\section*{Question}

A two-transistor EEPROM cell has an n-channel select transistor in series between its bit line and the diffused node beneath the tunnel window. The select gate is held at $V_G$, the bit line at $V_B\ge 0$, and the body is grounded. The node starts at zero volts. Find the highest voltage that the select transistor passes to the node, and evaluate it for an embedded array with a 12~V pump and a body-effect coefficient of 0.5~V$^{1/2}$. [25 marks]

\section*{Premises and conventions}

All voltages are measured from the grounded body. The symbol $q$ is the positive elementary charge, and charges per unit area carry their own sign. The solution rests on the following premises.

\begin{enumerate}
\item The p-type body is uniformly doped with $N_A$ ionised acceptors per unit volume and has permittivity $\varepsilon_s$. The gate insulator has capacitance $C_{ox}$ per unit area. The flat-band voltage $V_{FB}$ is constant and includes the work-function difference and any fixed insulator charge.
\item The channel is long, so that the electrostatics at each point along it is one-dimensional in the depth $x$.
\item The depletion approximation holds: the body charge density is $-qN_A$ for $0<x<w$ and zero for $x>w$. The inversion electrons form a sheet of zero thickness at $x=0$.
\item Carriers obey Boltzmann statistics. A surface counts as inverted when its electron density reaches $N_A$. Further inversion charge leaves the surface potential at the value reached there, and a surface below this level carries no current.
\item Electrons move along the channel by the gradient of their quasi-Fermi potential, with constant mobility $\mu$. A stretch without inversion charge at the high-voltage end collects the electrons that reach it, and its length is set to zero. Changes in the charge stored in the channel are neglected in the current balance.
\item The node has a constant capacitance $C$ to fixed potentials. Besides the channel current, it exchanges with its surroundings a load current $I_L\ge 0$, which flows out of the node. Tunnelling of electrons from the floating gate into the node has this sign.
\item The gate voltage satisfies $V_G>V_{FB}+2\phi_F+\gamma\sqrt{2\phi_F}$, with $\phi_F>0$ and $\gamma$ defined below. The transistor therefore conducts when its source is at zero volts.
\end{enumerate}

\section*{(a) Depletion charge and gate balance [4 marks]}

Let $\psi(x)$ be the potential relative to the neutral body. In the depleted layer Poisson's equation reads
\begin{equation}
\frac{d^2\psi}{dx^2}=\frac{qN_A}{\varepsilon_s},\qquad \psi(w)=0,\qquad \psi'(w)=0 .
\end{equation}
The two boundary conditions express the absence of potential and field in the neutral body. One integration from $w$ gives $\psi'(x)=-qN_A(w-x)/\varepsilon_s$. A second gives
\begin{equation}
\psi(x)=\frac{qN_A}{2\varepsilon_s}(w-x)^2,\qquad
\psi_s\equiv\psi(0)=\frac{qN_Aw^2}{2\varepsilon_s}.
\end{equation}
Solving the last relation for $w$ turns the depletion charge per unit area into a function of the surface potential:
\begin{equation}
Q_B=-qN_Aw=-\sqrt{2q\varepsilon_sN_A\psi_s}=-\gamma C_{ox}\sqrt{\psi_s},
\qquad \gamma\equiv\frac{\sqrt{2q\varepsilon_sN_A}}{C_{ox}} .
\end{equation}
This defines the body-effect coefficient $\gamma$, whose unit is the square root of a volt.

Let $Q_I\le 0$ be the inversion charge per unit area. Measured from flat band, the gate voltage divides between the semiconductor and the insulator. By charge neutrality the gate carries the additional charge $-(Q_B+Q_I)$, which sets the insulator drop. Hence
\begin{equation}
V_G-V_{FB}=\psi_s-\frac{Q_B+Q_I}{C_{ox}} .
\end{equation}
Inserting $Q_B$ and solving for the inversion charge gives
\begin{equation}
-\frac{Q_I}{C_{ox}}=V_G-V_{FB}-\psi_s-\gamma\sqrt{\psi_s}. \label{eq:balance}
\end{equation}

\section*{(b) Inversion charge at channel voltage $V$ [4 marks]}

Let $V$ be the electron quasi-Fermi potential at a point of the channel, measured relative to that of the holes in the body. It equals the terminal voltage at each end of the channel. Write $\phi_t=k_BT/q$, and let $n_i$ be the intrinsic density. The Fermi potential of the body is defined by $N_A=n_i\exp(\phi_F/\phi_t)$. The electron density at the surface is
\begin{equation}
n_s=n_i\exp\!\left(\frac{\psi_s-\phi_F-V}{\phi_t}\right).
\end{equation}
For $\psi_s=0$ and $V=0$ this reduces to $n_i^2/N_A$, the equilibrium electron density in the body. A positive $V$ lowers the electron density at fixed band bending.

The inversion condition $n_s=N_A$ requires the exponent to equal $\phi_F/\phi_t$. Therefore
\begin{equation}
\psi_s=2\phi_F+V. \label{eq:pin}
\end{equation}
By premise 4 the surface potential keeps this value where inversion charge is present. Substitution into (\ref{eq:balance}) gives $-Q_I=C_{ox}F(V)$, with
\begin{equation}
F(V)=V_G-V_{FB}-2\phi_F-V-\gamma\sqrt{2\phi_F+V}. \label{eq:F}
\end{equation}

This expression applies where $F(V)\ge 0$, because inversion charge cannot be positive. Suppose instead that $F(V)<0$. The balance (\ref{eq:balance}) with $Q_I=0$ then fixes $\psi_s$ through $\psi_s+\gamma\sqrt{\psi_s}=V_G-V_{FB}$. The inequality $F(V)<0$ states that $2\phi_F+V$ makes the same increasing left-hand side larger than $V_G-V_{FB}$. It follows that $\psi_s<2\phi_F+V$. The surface is below inversion and, by premise 4, carries no current. Both cases are contained in
\begin{equation}
|Q_I|=C_{ox}\max[0,F(V)]. \label{eq:Q}
\end{equation}

\section*{(c) The channel voltage at which inversion ends [4 marks]}

The derivative of (\ref{eq:F}) is
\begin{equation}
\frac{dF}{dV}=-\left(1+\frac{\gamma}{2\sqrt{2\phi_F+V}}\right)<0 . \label{eq:slope}
\end{equation}
So $F$ decreases strictly and has at most one zero. It is positive at $V=0$ by premise 7 and tends to $-\infty$ for large $V$. By continuity it has one zero, $V_x>0$.

To find this zero, set $s=\sqrt{2\phi_F+V}$. The condition $F=0$ becomes a quadratic equation:
\begin{equation}
s^2+\gamma s-(V_G-V_{FB})=0 .
\end{equation}
Since $V_G-V_{FB}>0$, the product of its roots is negative, and one root is positive. A square root cannot be negative, so the positive root is the required one:
\begin{equation}
s_x=\sqrt{\frac{\gamma^2}{4}+V_G-V_{FB}}-\frac{\gamma}{2}. \label{eq:sx}
\end{equation}
Squaring and subtracting $2\phi_F$ gives
\begin{equation}
V_x=\left[\sqrt{\frac{\gamma^2}{4}+V_G-V_{FB}}-\frac{\gamma}{2}\right]^2-2\phi_F. \label{eq:Vx}
\end{equation}

The same condition can be written with the threshold voltage of a transistor whose source is at $V$. Measured from gate to source, that threshold is
\begin{equation}
V_T(V)=V_{FB}+2\phi_F+\gamma\sqrt{2\phi_F+V}. \label{eq:VT}
\end{equation}
Equation (\ref{eq:F}) then reads $F(V)=V_G-V-V_T(V)$, and its zero obeys $V_x=V_G-V_T(V_x)$. The threshold must be taken at the final source voltage. Using $V_T(0)$ instead overestimates $V_x$ by
\begin{equation}
[V_G-V_T(0)]-V_x=\gamma\left(\sqrt{2\phi_F+V_x}-\sqrt{2\phi_F}\right)>0. \label{eq:err}
\end{equation}

\section*{(d) The node cannot be charged beyond $\min(V_x,V_B)$ [6 marks]}

It remains to find the highest voltage that is passed to the node. Let $V_S$ be the node voltage, and let $y$ run along the channel from the node to the bit line. Since changes in the stored channel charge are neglected (premise 5), the current from the bit line to the node is the same at every $y$:
\begin{equation}
I=W\mu|Q_I|\frac{dV}{dy},
\end{equation}
where $W$ is the channel width. Integration over the channel length $L$ and use of (\ref{eq:Q}) give
\begin{equation}
I(V_S)=\beta\int_{V_S}^{V_B}\max[0,F(V)]\,dV,\qquad
\beta=\mu C_{ox}\frac{W}{L}. \label{eq:I}
\end{equation}
Voltages above $V_x$ add nothing to the integral, in agreement with premise 5 for the stretch without inversion charge.

Define $V_m=\min(V_x,V_B)$. Three statements follow from (\ref{eq:I}).

\begin{itemize}
\item For $V_S<V_m$ the integrand is positive between $V_S$ and $V_m$, so $I>0$.
\item For $V_S=V_m$ the current is zero. Either the limits of integration coincide, or the whole range lies at or above $V_x$.
\item For $V_S>V_m$ the current is not positive. If $V_m=V_B$, the limits are reversed and the integral is at most zero. If $V_m=V_x<V_B$, the integrand vanishes above $V_x$, so the integral is zero up to $V_S=V_B$ and remains zero beyond it.
\end{itemize}

Charge conservation at the node reads
\begin{equation}
C\frac{dV_S}{dt}=I(V_S)-I_L. \label{eq:ode}
\end{equation}

\textbf{Upper bound.} Suppose that $V_S$ exceeded $V_m$ at some time. Since the node starts at $0\le V_m$, there was a last earlier time at which $V_S=V_m$, and $V_S>V_m$ afterwards. By the mean value theorem $dV_S/dt$ was positive at some instant in between. But there $I\le 0$ and $I_L\ge 0$, so (\ref{eq:ode}) makes the derivative non-positive. This contradiction proves $V_S\le V_m$ for every non-negative load.

\textbf{The bound is approached.} Take $I_L=0$. Then $V_S$ never decreases, because $I\ge 0$ for $V_S\le V_m$. A non-decreasing bounded function has a limit. At that limit $I$ must vanish, since otherwise (\ref{eq:ode}) would keep a positive rate of rise and carry $V_S$ past its limit. Within $0\le V_S\le V_m$ the current vanishes at $V_m$ alone, so $V_S\to V_m$. The highest passed voltage is therefore
\begin{equation}
V_{\mathrm{pass}}=\min(V_x,V_B), \label{eq:result}
\end{equation}
with $V_x$ from (\ref{eq:Vx}). Without a load it is the limit of the node voltage at long times.

\textbf{Gate voltage for full transfer.} The bit-line voltage is passed without a threshold loss when $V_x\ge V_B$. As $F$ decreases, this is equivalent to $F(V_B)\ge 0$, or
\begin{equation}
V_G\ge V_B+V_{FB}+2\phi_F+\gamma\sqrt{2\phi_F+V_B}. \label{eq:full}
\end{equation}

\section*{(e) Effect of a load and of finite time when $V_x<V_B$ [4 marks]}

Let $u=V_x-V_S\ge 0$ be the deficit of the node. For $V\le V_x$ the magnitude of the slope (\ref{eq:slope}) is at least its value at $V_x$,
\begin{equation}
m=1+\frac{\gamma}{2s_x}. \label{eq:m}
\end{equation}
Since $F(V_x)=0$, integration of the slope gives $F(V_x-v)\ge mv$ for $0\le v\le V_x$. Inserting this in (\ref{eq:I}) bounds the current from below:
\begin{equation}
I\ge\beta\int_0^u mv\,dv=\frac{\beta m u^2}{2}. \label{eq:Ilow}
\end{equation}

\textbf{Constant load.} Let $0<I_L<I(0)$. The current falls continuously and strictly from $I(0)$ to zero as $V_S$ rises from zero to $V_x$, so it equals $I_L$ at one node voltage. This is the steady state of (\ref{eq:ode}), and (\ref{eq:Ilow}) limits its deficit to
\begin{equation}
u\le\sqrt{\frac{2I_L}{\beta m}}. \label{eq:load}
\end{equation}
To evaluate the starting current $I(0)$, use $V=s^2-2\phi_F$ and $dV=2s\,ds$ in (\ref{eq:I}). With $A=V_G-V_{FB}$ and $s_0=\sqrt{2\phi_F}$,
\begin{equation}
I(0)=\beta\left[A(s_x^2-s_0^2)-\frac{s_x^4-s_0^4}{2}-\frac{2\gamma}{3}(s_x^3-s_0^3)\right]. \label{eq:I0}
\end{equation}

\textbf{Finite time.} For $I_L=0$, equations (\ref{eq:ode}) and (\ref{eq:Ilow}) give $du/dt\le-\beta m u^2/(2C)$. Division by $-u^2$ yields
\begin{equation}
\frac{d}{dt}\left(\frac1u\right)\ge\frac{\beta m}{2C}.
\end{equation}
The initial deficit is $V_x$. Integration shows that a deficit $u_1<V_x$ is reached no later than
\begin{equation}
t_1=\frac{2C}{\beta m}\left(\frac{1}{u_1}-\frac{1}{V_x}\right). \label{eq:time}
\end{equation}

\section*{(f) Numerical illustration [3 marks]}

The pump holds both the select gate and the bit line at 12~V, and $\gamma=0.5$~V$^{1/2}$. The model transistor has an assumed flat-band voltage $V_{FB}=-0.8$~V and an assumed Fermi potential $\phi_F=0.4$~V. Equation (\ref{eq:VT}) gives the threshold at zero source voltage as 0.447~V, so premise 7 is satisfied. From (\ref{eq:sx}), $s_x=3.336$~V$^{1/2}$, and (\ref{eq:Vx}) gives
\begin{equation}
V_x=(3.336)^2\,\mathrm{V}-2(0.4)\,\mathrm{V}=10.33\,\mathrm{V}.
\end{equation}
This is below the bit-line voltage, so (\ref{eq:result}) gives $V_{\mathrm{pass}}=V_x$. The select transistor withholds 1.67~V of the pump voltage from the tunnel window. Using the threshold at zero source voltage would overestimate the passed voltage by 1.22~V, according to (\ref{eq:err}). To pass the full 12~V, the select gate would need at least 13.79~V by (\ref{eq:full}).

The passed voltage rises with the gate voltage until it meets the bit-line voltage at $V_G=13.79$~V, and stays constant beyond. The figure shows $V_{\mathrm{pass}}$ from (\ref{eq:result}) against $V_G$, with $V_B=12$~V, $\gamma=0.5$~V$^{1/2}$, $V_{FB}=-0.8$~V and $\phi_F=0.4$~V held fixed, together with the estimate $\min[V_G-V_T(0),V_B]$. The estimate lies increasingly above the passed voltage as $V_G$ rises, and reaches the bit-line voltage too early, at 12.45~V.

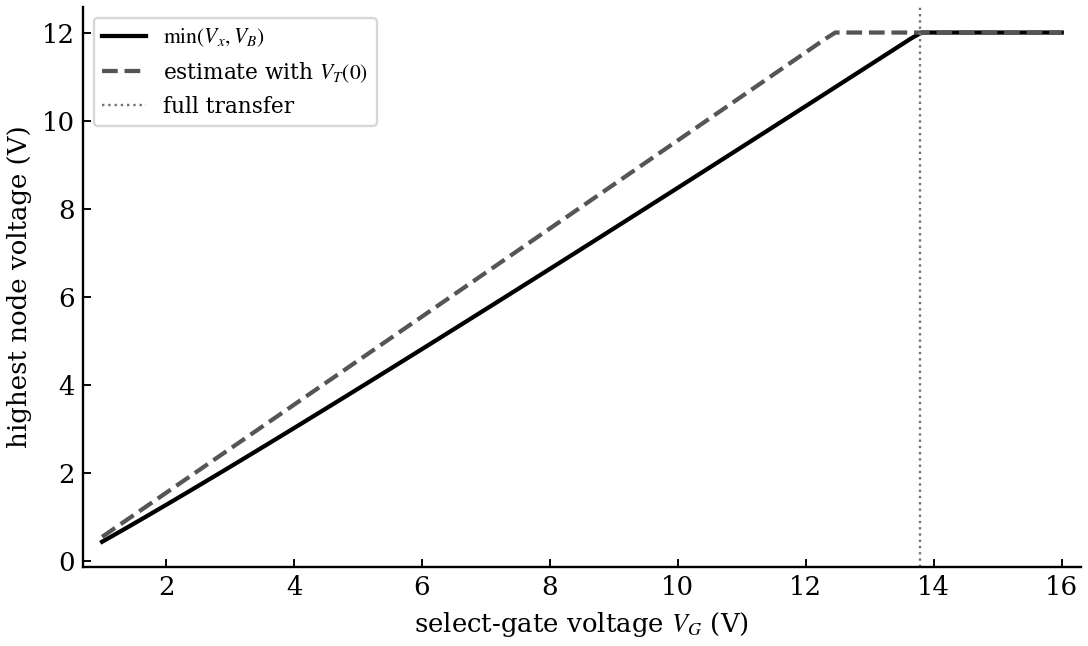

For the load and the charging time, assume $\beta=0.05$~mA/V$^2$, $C=10$~fF and a constant load of 1~nA. The starting current (\ref{eq:I0}) is 2.92~mA and exceeds the load. By (\ref{eq:load}) the load lowers the steady node voltage by at most 6.10~mV. Without the load, (\ref{eq:time}) shows that the node comes within 10~mV of $V_x$ in at most 37.2~ns. For this model cell, the highest voltage passed to the tunnel window is 10.3~V.